\section{Core exciton with a contact electron--hole attraction}

A photon polarised along the normal of a hexagonal boron nitride layer lifts a B $1s$ electron into the empty $\pi^*$ band. The electron is attracted by the hole it leaves behind. When the hole cannot move and the attraction acts on a single site, the Bethe--Salpeter equation can be solved in closed form. This section derives the absorption spectrum for a general band, and then the bound exciton, its weight and the remaining continuum for a semi-elliptic band.

\subsection{Premises and conventions}

The model is a single layer with $N$ cells, periodic boundary conditions and one boron atom per cell. The limit $N\to\infty$ is taken at the end. The premises are as follows.
\begin{enumerate}
\item The ground state $|\Phi_0\rangle$ is a closed shell. The $\pi^*$ band is empty and is spanned by one Wannier orbital $w_{\mathbf R}$ per cell, centred on boron and odd under reflection in the layer plane. Other empty bands are left out.
\item The core orbitals $\varphi_{\mathbf R}$ are B $1s$ orbitals with a common energy $\varepsilon_h$, no hopping and no lifetime broadening.
\item The Bethe--Salpeter equation is used in the Tamm--Dancoff form with a static screened interaction $W$. Spin--orbit coupling is left out.
\item The electron--hole kernel is kept when all its orbitals sit on the same boron atom, and set to zero otherwise.
\item The dipole operator connects $\varphi_{\mathbf R}$ with $w_{\mathbf R}$ on the same atom. The photon wavevector is set to zero.
\end{enumerate}
The band energies $\varepsilon_{\mathbf k}$ have the mean $\varepsilon_c$, called the band centre. If $\Omega$ is the photon energy, the energy variable used below is
\begin{equation}
\omega=\Omega-(\varepsilon_c-\varepsilon_h).
\label{eq:omega}
\end{equation}
The symbol $\omega$ thus denotes an energy measured from the band centre.

\subsection{Reduction of the Bethe--Salpeter equation}

Let $|\mathbf R_e,\mathbf R_h\rangle$ be the normalised spin-singlet state with an electron in $w_{\mathbf R_e}$ and a hole in $\varphi_{\mathbf R_h}$. The dipole operator does not act on spin, so that singlets suffice. For singlets the kernel is twice the bare exchange term minus the screened direct term. By premise 4 it becomes
\begin{equation}
K=-U\sum_{\mathbf R}|\mathbf R,\mathbf R\rangle\langle\mathbf R,\mathbf R| ,\qquad U=W_0-2J_0 ,
\label{eq:kernel}
\end{equation}
with the on-site integrals
\begin{align}
W_0&=\iint |w(\mathbf r)|^2\,W(\mathbf r,\mathbf r')\,|\varphi(\mathbf r')|^2\,d^3r\,d^3r' ,\\
J_0&=\iint w^*(\mathbf r)\varphi(\mathbf r)\,v(\mathbf r-\mathbf r')\,\varphi^*(\mathbf r')w(\mathbf r')\,d^3r\,d^3r' .
\end{align}
Here $v$ is the bare Coulomb interaction. The case $U>0$, a net attraction, is considered.

Pairs with zero total wavevector are
\begin{equation}
|\mathbf k\rangle=\frac1N\sum_{\mathbf R_e,\mathbf R_h}e^{i\mathbf k\cdot(\mathbf R_e-\mathbf R_h)}|\mathbf R_e,\mathbf R_h\rangle .
\end{equation}
Since $\langle\mathbf k|\mathbf R,\mathbf R\rangle=1/N$, the sum over the $N$ sites in \eqref{eq:kernel} gives $\langle\mathbf k|K|\mathbf k'\rangle=-U/N$. The Bethe--Salpeter eigenvalue equation for the amplitudes $A_{\mathbf k}$ is therefore
\begin{equation}
(\varepsilon_{\mathbf k}-\varepsilon_h-\Omega)A_{\mathbf k}=\frac UN\sum_{\mathbf k'}A_{\mathbf k'} .
\label{eq:bse}
\end{equation}
The contact kernel is a constant in $\mathbf k$ space, which is a matrix of rank one.

The same problem is simpler in real space. Electron hopping changes $\mathbf R_e$, while neither the hole energy nor $K$ changes $\mathbf R_h$. The Hamiltonian splits into $N$ blocks, one for each hole position, and translation makes them equal. For a hole at $\mathbf R_h=0$, write $|0\rangle$ for the electron orbital on the same atom. Measured from $\varepsilon_c-\varepsilon_h$, the block is
\begin{equation}
H=h-U|0\rangle\langle0| ,
\label{eq:H}
\end{equation}
where $h$ is the band Hamiltonian with eigenvalues $\varepsilon_{\mathbf k}-\varepsilon_c$. By the choice of $\varepsilon_c$, $\langle0|h|0\rangle=0$.

The dipole operator $T$ creates the state $T|\Phi_0\rangle=\sqrt2\,\mu\sum_{\mathbf R}|\mathbf R,\mathbf R\rangle$, up to a phase, with $\mu$ the on-site dipole element. The $1s$ orbital is even and $w$ is odd under reflection in the plane, so $\mu$ vanishes for in-plane polarisation and is allowed along the normal. Terms with different $\mathbf R$ belong to different blocks and do not interfere. The golden-rule line shape per cell is thus $2|\mu|^2A(\omega)$, with
\begin{equation}
A(\omega)=\langle0|\delta(\omega-H)|0\rangle=-\frac1\pi\,\mathrm{Im}\,G(\omega+i0),\qquad
G(z)=\langle0|(z-H)^{-1}|0\rangle .
\label{eq:A}
\end{equation}

\subsection{Solution for a general band}

Without attraction the local Green function and the local density of states are
\begin{equation}
g(z)=\langle0|(z-h)^{-1}|0\rangle=\int\frac{\rho_0(\omega')}{z-\omega'}\,d\omega' ,\qquad
\rho_0(\omega)=-\frac1\pi\,\mathrm{Im}\,g(\omega+i0),
\label{eq:g}
\end{equation}
with $\int\rho_0\,d\omega=1$ because $|0\rangle$ is normalised. The operator identity
\begin{equation}
(z-H)^{-1}=(z-h)^{-1}+(z-h)^{-1}\bigl(-U|0\rangle\langle0|\bigr)(z-H)^{-1}
\end{equation}
follows on multiplying by $z-h$ from the left and by $z-H$ from the right. Its diagonal element on $|0\rangle$ is the scalar equation $G=g-UgG$, whence
\begin{equation}
G(z)=\frac{g(z)}{1+Ug(z)} .
\label{eq:G}
\end{equation}

Inside the band write $g(\omega+i0)=\mathrm{Re}\,g-i\pi\rho_0$. Multiplying numerator and denominator of \eqref{eq:G} by $1+Ug^*$ gives the numerator $g+U|g|^2$, whose imaginary part is $-\pi\rho_0$. Hence
\begin{equation}
A(\omega)=\frac{\rho_0(\omega)}{\bigl[1+U\,\mathrm{Re}\,g(\omega)\bigr]^2+\bigl[\pi U\rho_0(\omega)\bigr]^2} .
\label{eq:cont}
\end{equation}

Outside the band $\rho_0=0$, and $A$ can contain a delta function where $1+Ug=0$. Above the band $g>0$, so there is no solution for $U>0$. Below the band $g<0$, and
\begin{equation}
g'(\omega)=-\int\frac{\rho_0(\omega')}{(\omega-\omega')^2}\,d\omega'<0 .
\end{equation}
As $\omega$ rises from $-\infty$ to the lower band edge $\omega_-$, $g$ falls monotonically from zero to its edge value. There is one bound state if
\begin{equation}
U\int\frac{\rho_0(\omega')}{\omega'-\omega_-}\,d\omega'>1 ,
\label{eq:criterion}
\end{equation}
and none if the left side is at most one. A density with a finite step at $\omega_-$ makes the integral diverge logarithmically, so that any $U>0$ binds. A density that starts as a square root gives a finite integral and hence a threshold.

Let $\omega_b$ be the bound-state energy, with $g(\omega_b)=-1/U$. Near it the denominator of \eqref{eq:G} is $Ug'(\omega_b)(z-\omega_b)$, so the residue of $G$, which is the weight of the delta function, is
\begin{equation}
Z=\frac{g(\omega_b)}{Ug'(\omega_b)}=-\frac{1}{U^2g'(\omega_b)}>0 .
\label{eq:Z}
\end{equation}
By \eqref{eq:A}, $Z$ is also the probability of finding the bound electron in the orbital $|0\rangle$ on the excited atom.

Two sum rules hold for any $U$. Completeness of the eigenstates of $H$ gives
\begin{equation}
\int A(\omega)\,d\omega=\langle0|0\rangle=1,\qquad
\int\omega A(\omega)\,d\omega=\langle0|H|0\rangle=-U ,
\label{eq:sum}
\end{equation}
where the integrals include the delta function. The attraction redistributes the absorption without changing its total, and lowers its centre of gravity by $U$.

\subsection{Green function of a semi-elliptic band}

Now let the local density of states be a semi-ellipse of half-width $D$,
\begin{equation}
\rho_0(\omega)=\frac{2}{\pi D^2}\sqrt{D^2-\omega^2},\qquad |\omega|\le D .
\label{eq:semi}
\end{equation}
Its Green function is
\begin{equation}
g(z)=\frac{2}{D^2}\bigl[z-s(z)\bigr],\qquad s(z)=\sqrt{z-D}\,\sqrt{z+D},
\label{eq:gsemi}
\end{equation}
with principal square roots. To prove this, note that $s$ is analytic off the segment $[-D,D]$ and that $s=z-D^2/(2z)+\dots$ at large $|z|$, so that the right side of \eqref{eq:gsemi} behaves as $1/z$. Just above the segment $s=i\sqrt{D^2-\omega^2}$, and just below it $s$ has the opposite sign. Cauchy's integral formula, with the contour drawn around the segment, then yields the integral in \eqref{eq:g} with the density \eqref{eq:semi}.

Two consequences are needed. Inside the band
\begin{equation}
\mathrm{Re}\,g(\omega)=\frac{2\omega}{D^2} .
\label{eq:re}
\end{equation}
Moreover, since $s^2=z^2-D^2$, $g$ obeys the quadratic equation
\begin{equation}
\frac{D^2}{4}g^2-zg+1=0\quad\Longleftrightarrow\quad z=\frac1g+\frac{D^2}{4}g .
\label{eq:quad}
\end{equation}
The two roots have the product $4/D^2$. For real $z<-D$ one has $s=-\sqrt{z^2-D^2}$, so that $|g|=2(|z|-\sqrt{z^2-D^2})/D^2<2/D$. The Green function is the root of smaller modulus.

\subsection{The bound exciton}

At the lower edge $g(-D)=-2/D$. The criterion \eqref{eq:criterion} reads $2U/D>1$, that is
\begin{equation}
U>\frac D2 .
\label{eq:threshold}
\end{equation}
Inserting $g=-1/U$ in \eqref{eq:quad} gives the energy from the band centre,
\begin{equation}
\omega_b=-\left(U+\frac{D^2}{4U}\right),
\label{eq:eb}
\end{equation}
and the binding energy below the band edge,
\begin{equation}
B=-D-\omega_b=\frac{(U-D/2)^2}{U} .
\label{eq:B}
\end{equation}
The binding energy starts quadratically at the threshold.

For the weight, differentiate the second form of \eqref{eq:quad} with respect to $g$. At $g=-1/U$,
\begin{equation}
\frac{1}{g'(\omega_b)}=-\frac1{g^2}+\frac{D^2}{4}=-U^2+\frac{D^2}{4} .
\end{equation}
Equation \eqref{eq:Z} then gives
\begin{equation}
Z=1-\frac{D^2}{4U^2} .
\label{eq:weight}
\end{equation}
The weight vanishes at the threshold and tends to one for $U\gg D$.

The eigenvector confirms these results independently. Define polynomials by $p_n(\cos\theta)=\sin[(n+1)\theta]/\sin\theta$ and states by $|n\rangle=p_n(h/D)|0\rangle$. With $\omega=D\cos\theta$ the density obeys $\rho_0\,d\omega\to(2/\pi)\sin^2\theta\,d\theta$ on $0\le\theta\le\pi$, so that
\begin{equation}
\langle n|m\rangle=\frac2\pi\int_0^\pi\sin[(n+1)\theta]\sin[(m+1)\theta]\,d\theta=\delta_{nm} .
\end{equation}
The addition theorem $2\cos\theta\sin[(n+1)\theta]=\sin[(n+2)\theta]+\sin(n\theta)$ gives
\begin{equation}
h|n\rangle=\frac D2\bigl(|n+1\rangle+|n-1\rangle\bigr),\qquad |-1\rangle\equiv0 .
\label{eq:chain}
\end{equation}
The electron thus moves on a semi-infinite chain whose first site feels the potential $-U$. The trial amplitudes $\psi_n=\sqrt Z\,r^n$ satisfy the equation for $n\ge1$ if $\omega_b=(D/2)(r+1/r)$, and the equation for $n=0$ if $\omega_b=-U+(D/2)r$. Subtraction gives $r=-D/(2U)$ and again \eqref{eq:eb}. The state can be normalised if $|r|<1$, which is \eqref{eq:threshold}, and the geometric series $Z/(1-r^2)=1$ reproduces \eqref{eq:weight}.

\subsection{The continuum and conservation of weight}

With \eqref{eq:semi} and \eqref{eq:re} the denominator of \eqref{eq:cont} becomes
\begin{equation}
\left(1+\frac{2U\omega}{D^2}\right)^2+\frac{4U^2(D^2-\omega^2)}{D^4}
=\frac{D^2+4U^2+4U\omega}{D^2} ,
\end{equation}
because the terms in $\omega^2$ cancel. Therefore, for $|\omega|<D$,
\begin{equation}
A(\omega)=\frac{2\sqrt{D^2-\omega^2}}{\pi\,(D^2+4U^2+4U\omega)}
=\frac{D^2}{4U}\,\frac{\rho_0(\omega)}{\omega-\omega_b} ,
\label{eq:acont}
\end{equation}
where $\omega_b$ stands for the expression \eqref{eq:eb}, whether or not a bound state exists. The first form shows that $A>\rho_0$ for $\omega<-U$ and $A<\rho_0$ for $\omega>-U$. At the lower edge the ratio $A/\rho_0$ tends to $D^2/(2U-D)^2$ for $U\ne D/2$.

The integrated continuum follows from \eqref{eq:g} at $z=\omega_b$:
\begin{equation}
C=\int_{-D}^{D}A(\omega)\,d\omega=-\frac{D^2}{4U}\,g(\omega_b) .
\end{equation}
At $z=\omega_b$ the roots of \eqref{eq:quad} are $-1/U$ and $-4U/D^2$, and $g$ is the one of smaller modulus. Hence
\begin{equation}
C=\begin{cases}1, & U\le D/2,\\[2pt] \dfrac{D^2}{4U^2}, & U>D/2,\end{cases}
\label{eq:C}
\end{equation}
the two roots being equal at $U=D/2$. Below the threshold the continuum carries the whole weight. Above it $C+Z=1$, as the first sum rule in \eqref{eq:sum} requires.

$U/D$, the attraction in units of the half-width, is the variable against which the weights $Z$ of the exciton line and $C$ of the continuum are plotted for the semi-elliptic band. Both curves have a kink at the threshold $U/D=1/2$, where the line starts to draw weight from the continuum. They cross at $U/D=0.707$, and beyond this the exciton line carries most of the absorption.

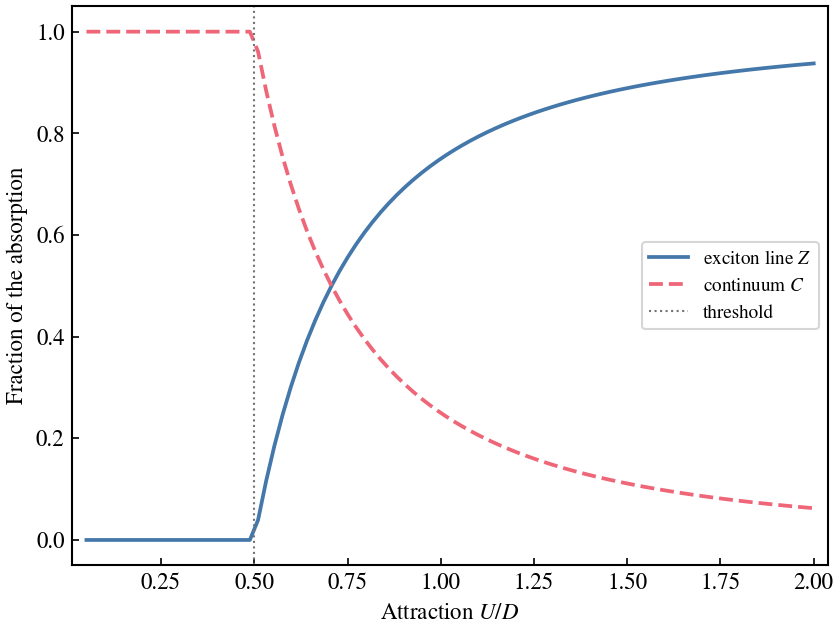

The second sum rule fixes the mean energy $\omega_C$ of the continuum for $U>D/2$. From $Z\omega_b+C\omega_C=-U$,
\begin{equation}
C\omega_C=-U+\left(1-\frac{D^2}{4U^2}\right)\left(U+\frac{D^2}{4U}\right)=-\frac{D^4}{16U^3},
\qquad \omega_C=-\frac{D^2}{4U} .
\label{eq:mean}
\end{equation}
The position of the continuum maximum follows from \eqref{eq:acont}. The derivative of $\sqrt{D^2-\omega^2}/(\omega-\omega_b)$ has the sign of $\omega\omega_b-D^2$. For $U\ne D/2$ one has $\omega_b<-D$, so this expression changes from positive to negative once in the band, at
\begin{equation}
\omega_m=\frac{D^2}{\omega_b}=-\frac{4UD^2}{4U^2+D^2} .
\label{eq:max}
\end{equation}

\subsection{Illustration: B $1s\to\pi^*$ in a model boron nitride layer}

Take a semi-elliptic $\pi^*$ band with an assumed half-width $D=3.0$\,eV and an assumed contact attraction $U=2.5$\,eV. The results below belong to this model. The threshold \eqref{eq:threshold} is $D/2=1.50$\,eV, which $U$ exceeds, so a bound core exciton exists.

Equation \eqref{eq:eb} places it at $\omega_b=-3.40$\,eV from the band centre, and \eqref{eq:B} gives a binding energy of $0.400$\,eV below the band edge. From \eqref{eq:weight} the exciton line carries the fraction $Z=0.640$ of the absorption. This is also the probability that the bound electron occupies the $\pi^*$ orbital on the boron atom with the core hole.

The continuum keeps the fraction $C=0.360$. Its maximum lies at $\omega_m=-2.65$\,eV, which is $0.753$\,eV above the exciton line, and its mean energy is $\omega_C=-0.900$\,eV. The weighted mean of line and continuum is
\begin{equation}
Z\omega_b+C\omega_C=-2.50\ \mathrm{eV}=-U ,
\end{equation}
in agreement with the second sum rule in \eqref{eq:sum}.